Dear colleague,

With source and drain at the same voltage, the intrinsic charges of your fin transistor respond to small terminal voltages in fixed fractions of one capacitance C. The fractions are 1/2 between gate and either channel contact, 1/3 for each contact on itself, and 1/6 between the two contacts. Below I derive them from a local charge law and drift-diffusion transport, and then evaluate them for a model of a germanium fin at 77 K.

1. PREMISES AND SIGN CONVENTIONS

The channel runs from the source at x = 0 to the drain at x = L, and I write ξ = x/L. The terminal voltages VG, VS and VD are measured from one fixed reference. Terminal currents iG, iS and iD are counted positive into the device. V(x) is the quasi-Fermi potential of the mobile carriers, with V(0) = VS and V(L) = VD. These are the premises:

(a) Uniformity. Cross section, materials and insulator are the same at every x.

(b) Local charge control without a body terminal. The mobile charge per unit length is

q(x) = −F(u), with u(x) = VG − V(x).

F is continuously differentiable, and F′ > 0 at the bias considered. Immobile charge does not depend on voltage. Each slice of the device is neutral, so the gate charge per unit length is F(u) plus a constant.

(c) Drift-diffusion. The current along +x is

i = −σ(u) ∂V/∂x,

where σ > 0 is a continuous function of the local u. It is the carrier mobility times the magnitude of the mobile charge per unit length.

(d) Conservation and quasi-static operation. Carriers enter and leave through source and drain alone. The charges at any instant are those of the steady state belonging to the instantaneous terminal voltages.

For electrons F is positive. For holes F is negative, but F′ is still positive, so the derivation covers both polarities.

The charges here are intrinsic: overlap and fringe capacitances outside the channel are not included.

2. WHY THE CHANNEL CHARGE IS SPLIT WITH LINEAR WEIGHTS

Charge conservation in the channel reads

∂q/∂t + ∂i/∂x = 0.

Multiply by ξ, integrate from 0 to L, and integrate the current term by parts:

d/dt ∫₀ᴸ ξ q dx = −i(L) + ī, where ī = (1/L) ∫₀ᴸ i dx.

The current into the drain terminal is iD = −i(L). Doing the same with the weight 1 − ξ, and using iS = i(0), gives a second relation. Together they are

iD = dQD/dt − ī,
iS = dQS/dt + ī,

with the Ward-Dutton charges

QD = ∫₀ᴸ ξ q dx,
QS = ∫₀ᴸ (1 − ξ) q dx.

The remaining term ī follows from premise (c). Since VG does not depend on x,

ī = −(1/L) ∫₀ᴸ σ(VG − V) (∂V/∂x) dx = −(1/L) ∫ σ(VG − v) dv, with v running from VS to VD.

Thus ī depends on the instantaneous terminal voltages alone, through the same function that gives the steady current. It is the transport current, and it vanishes when VD = VS. The time derivatives of QS and QD are the charging currents. The linear weights therefore follow from conservation and the transport law.

The weights add to one, so QS + QD is the whole mobile charge. By neutrality QG + QS + QD is constant.

3. THE CAPACITANCE C

Take a reference state with VS = VD = V₀ and gate voltage VG₀, and put u₀ = VG₀ − V₀. In the steady state i does not depend on x. It equals ī, which is zero here. Because σ > 0, the gradient ∂V/∂x vanishes and V(x) = V₀ throughout. Every slice then has the same gate charge, so

QG = L F(u₀) + constant.

The total differential gate capacitance, taken with source and drain held fixed, is

C = ∂QG/∂VG = L F′(u₀).

C contains the whole slope of the charge law. In particular, it includes any part of the gate voltage that is spent on filling carrier states.

4. THE POTENTIAL PROFILE TO FIRST ORDER

Now change the terminal voltages by small amounts:

VG = VG₀ + g,
VS = V₀ + s,
VD = V₀ + d.

Let ε be the largest of |g|, |s| and |d|. We need V(x) up to an error that vanishes faster than ε.

In the new steady state i is again uniform. Integrating premise (c) from the source to x, and then from the source to the drain, and dividing out i gives

∫ σ(VG − v) dv [from VS to V(x)] = ξ ∫ σ(VG − v) dv [from VS to VD].

Because σ is positive, the left side is a strictly monotonic function of V(x). As ξ goes from 0 to 1, V(x) therefore runs from VS to VD and stays between them.

Apply the mean value theorem for integrals to both sides. There are values σ₁ and σ₂ of the function σ, each taken at an argument within 2ε of u₀, such that

σ₁ [V(x) − VS] = ξ σ₂ (VD − VS).

Continuity of σ and σ(u₀) > 0 imply that σ₂/σ₁ tends to 1 as ε tends to 0, uniformly in x. Since |VD − VS| ≤ 2ε,

V(x) = V₀ + (1 − ξ) s + ξ d + o(ε).

Here o(ε) denotes a term whose ratio to ε tends to zero. The mobility has dropped out: its variation with the local carrier density affects the profile beyond first order. This step needs continuity of σ, and no derivative of it.

5. FROM THE PROFILE TO THE CHARGES

The local control voltage changes by

u(x) − u₀ = g − (1 − ξ) s − ξ d + o(ε).

Differentiability of F turns this into a change of the mobile charge per unit length:

δq(x) = −F′(u₀) [g − (1 − ξ) s − ξ d] + o(ε).

Insert this in the two weighted integrals, with dx = L dξ and L F′(u₀) = C. To first order,

δQS = −C ∫₀¹ (1 − ξ) [g − (1 − ξ) s − ξ d] dξ,
δQD = −C ∫₀¹ ξ [g − (1 − ξ) s − ξ d] dξ.

The integrals needed are

∫₀¹ ξ dξ = ∫₀¹ (1 − ξ) dξ = 1/2,
∫₀¹ ξ² dξ = ∫₀¹ (1 − ξ)² dξ = 1/3,
∫₀¹ ξ (1 − ξ) dξ = 1/2 − 1/3 = 1/6.

Hence

δQS = C (−g/2 + s/3 + d/6),
δQD = C (−g/2 + s/6 + d/3).

Neutrality gives δQG = −δQS − δQD, so

δQG = C (g − s/2 − d/2).

6. THE RESULT

I use the transcapacitance convention

Cjj = ∂Qj/∂Vj, and Cjk = −∂Qj/∂Vk for j ≠ k.

At VD = VS the coefficients above then give

Cgg = C,
Cgs = Cgd = Csg = Cdg = C/2,
Css = Cdd = C/3,
∂QS/∂VD = ∂QD/∂VS = C/6, which means Csd = Cds = −C/6.

The sign in the last line deserves attention. Raising the drain voltage lowers u everywhere between the contacts, by an amount proportional to ξ. The mobile charge becomes more positive there, and the source's share of that change is positive. The derivative is therefore +C/6, while the coefficient with the conventional minus sign is −C/6.

Two sums check the bookkeeping. A common shift g = s = d leaves every charge unchanged, since −1/2 + 1/3 + 1/6 = 0 and 1 − 1/2 − 1/2 = 0. A change of the drain voltage alone leaves the total charge unchanged, since −1/2 + 1/6 + 1/3 = 0.

For a small-signal circuit, rewrite the source charge as

δQS = (C/2)(s − g) − (C/6)(s − d).

Exchanging s and d gives the corresponding formula for δQD. The intrinsic charges are thus those of three two-terminal elements: C/2 from gate to source, C/2 from gate to drain, and −C/6 from source to drain. If you leave out the third element, Css comes out as C/2 instead of C/3, and the response of QS to VD is lost.

7. TWO CHARGE LAWS THAT CAN BE INTEGRATED AT FINITE DRAIN BIAS

These examples test the fractions without using the linearised profile. Write U = VG − VS and w = VG − VD, both positive. In both examples take σ proportional to u. Current continuity then makes u² linear in x:

u² = U² − ξ (U² − w²).

First let F = k u, with constant k. Changing the integration variable from x to u gives

QS = −2kL ∫ u² (u² − w²) du / (U² − w²)², with u running from w to U.

The integral is elementary. After cancelling the common factor (U − w)²,

QS = −(2kL/15) (3U³ + 6U²w + 4Uw² + 2w³) / (U + w)².

At fixed VG and VS, ∂/∂VD = −∂/∂w. Differentiating and then setting w = U gives

∂QS/∂VD = (2kL/15)(5 − 15/4) = kL/6.

At fixed VG and VD, ∂/∂VS = −∂/∂U. The same procedure gives

∂QS/∂VS = (2kL/15)(25/4 − 15/4) = kL/3.

Here C = kL, so the fractions are 1/6 and 1/3.

Now let F = p u², with constant p. The mobile charge per unit length is then linear in ξ, and

QS = −pL ∫₀¹ (1 − ξ) [U² − ξ (U² − w²)] dξ = −pL (2U² + w²)/6.

At w = U the derivatives are ∂QS/∂VD = pLU/3 and ∂QS/∂VS = 2pLU/3. The capacitance is now C = 2pLU, so the fractions are again 1/6 and 1/3. The two laws have different finite-bias charges and the same coefficients at zero drain bias.

The linear and the quadratic charge law are compared here through ∂QS/∂VS and ∂QS/∂VD at increasing drain bias, with VG and VS held fixed and each derivative divided by the capacitance C of its law at VD = VS. At zero drain bias the curves of the two laws meet at 1/3 and at 1/6. Away from it they separate: ∂QS/∂VS rises for the linear law and stays at 1/3 for the quadratic one, while ∂QS/∂VD falls to zero along a different curve for each law.

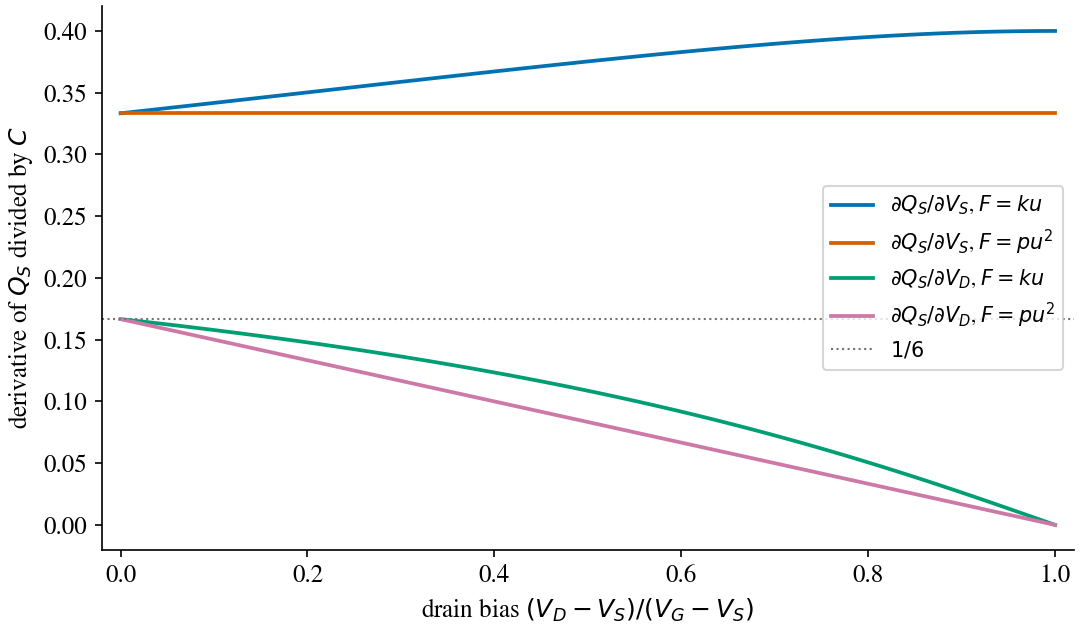

8. NUMERICAL ILLUSTRATION: A GERMANIUM FIN MODEL AT 77 K

Take an n-channel fin of height H = 40 nm and channel length L = 1000 nm, gated on its two sidewalls. The following choices define the model. Electrons occupy one subband and move freely along the length and the height. The potential is uniform across the fin thickness, the top gate is left out, and the mobility is constant. The assumed density-of-states mass is m* = 0.5 electron masses, with valley multiplicity included. Each sidewall has an insulator of assumed thickness t = 3 nm and assumed relative permittivity κ = 15. The capacitances below therefore belong to this model.

Per unit area of the fin plane, the two insulators provide C₂ = 2κε₀/t. Including spin, the density of states is D = m*/(πħ²). Let n be the electron density per fin-plane area, e the elementary charge, ψ the fin potential, Vf the flat-band voltage and E₁ the subband energy at ψ = 0. Gauss's law and Fermi-Dirac filling give

e n = C₂ (VG − Vf − ψ),
n = D kBT ln{1 + exp[(eψ − eV − E₁)/(kBT)]}.

Solve the second relation for ψ − V and insert it in the first. With ν = n/(D kBT), a = e²D/C₂ and Vt = Vf + E₁/e,

VG − V − Vt = (kBT/e) [a ν + ln(exp(ν) − 1)].

This is a local charge law with F = H e n. Its derivative with respect to ν contains

b(ν) = a + 1/(1 − exp(−ν)),

and hence

C = L F′ = L H e² D / b(ν).

For VS = VD and a chosen overdrive VG − VS − Vt = 0.2 V, the charge law has the root ν = 6.31. The electron density is n = 8.74 × 10¹² cm⁻², and the gate capacitance is C = 2.800 fF. The fractions give

Cgs = Cgd = 1.400 fF,
Css = Cdd = 0.9332 fF,
∂QS/∂VD = ∂QD/∂VS = 0.4666 fF.

To test these values, solve the nonlinear channel at a small finite drain bias. Hold the source at ν and put the drain at ν − δ. Along the channel let y(r) = ν − δr with 0 ≤ r ≤ 1. Since σ is proportional to y, current continuity gives

dξ = W(r) dr/N, with W = y b(y) and N = ∫₀¹ W dr.

The charges and the drain voltage are

QS = −L H e D kBT ∫₀¹ (1 − ξ) y W dr/N,
QD = −L H e D kBT ∫₀¹ ξ y W dr/N,
VD − VS = (kBT/e) {a δ + ln[(exp(ν) − 1)/(exp(ν − δ) − 1)]}.

I evaluate them for δ = +0.05 and δ = −0.05, which correspond to drain biases of 1.59 mV and −1.59 mV. Dividing the charge differences by the voltage difference gives

ΔQS/ΔVD = 0.4666 fF,
ΔQD/ΔVD = 0.9332 fF.

They agree with C/6 and C/3 within a relative tolerance of 0.001.

The same numbers predict terminal currents. Let the drain voltage rise at 10 mV/ns while gate and source are held fixed. At the instant when VD = VS the transport current ī is zero, and the charging currents into the terminals are

iS = (C/6) dVD/dt = 4.67 nA,
iD = (C/3) dVD/dt = 9.33 nA,
iG = −(C/2) dVD/dt = −14.0 nA.

Their sum is zero. One third of the current that leaves through the gate enters at the source, although the source voltage is constant.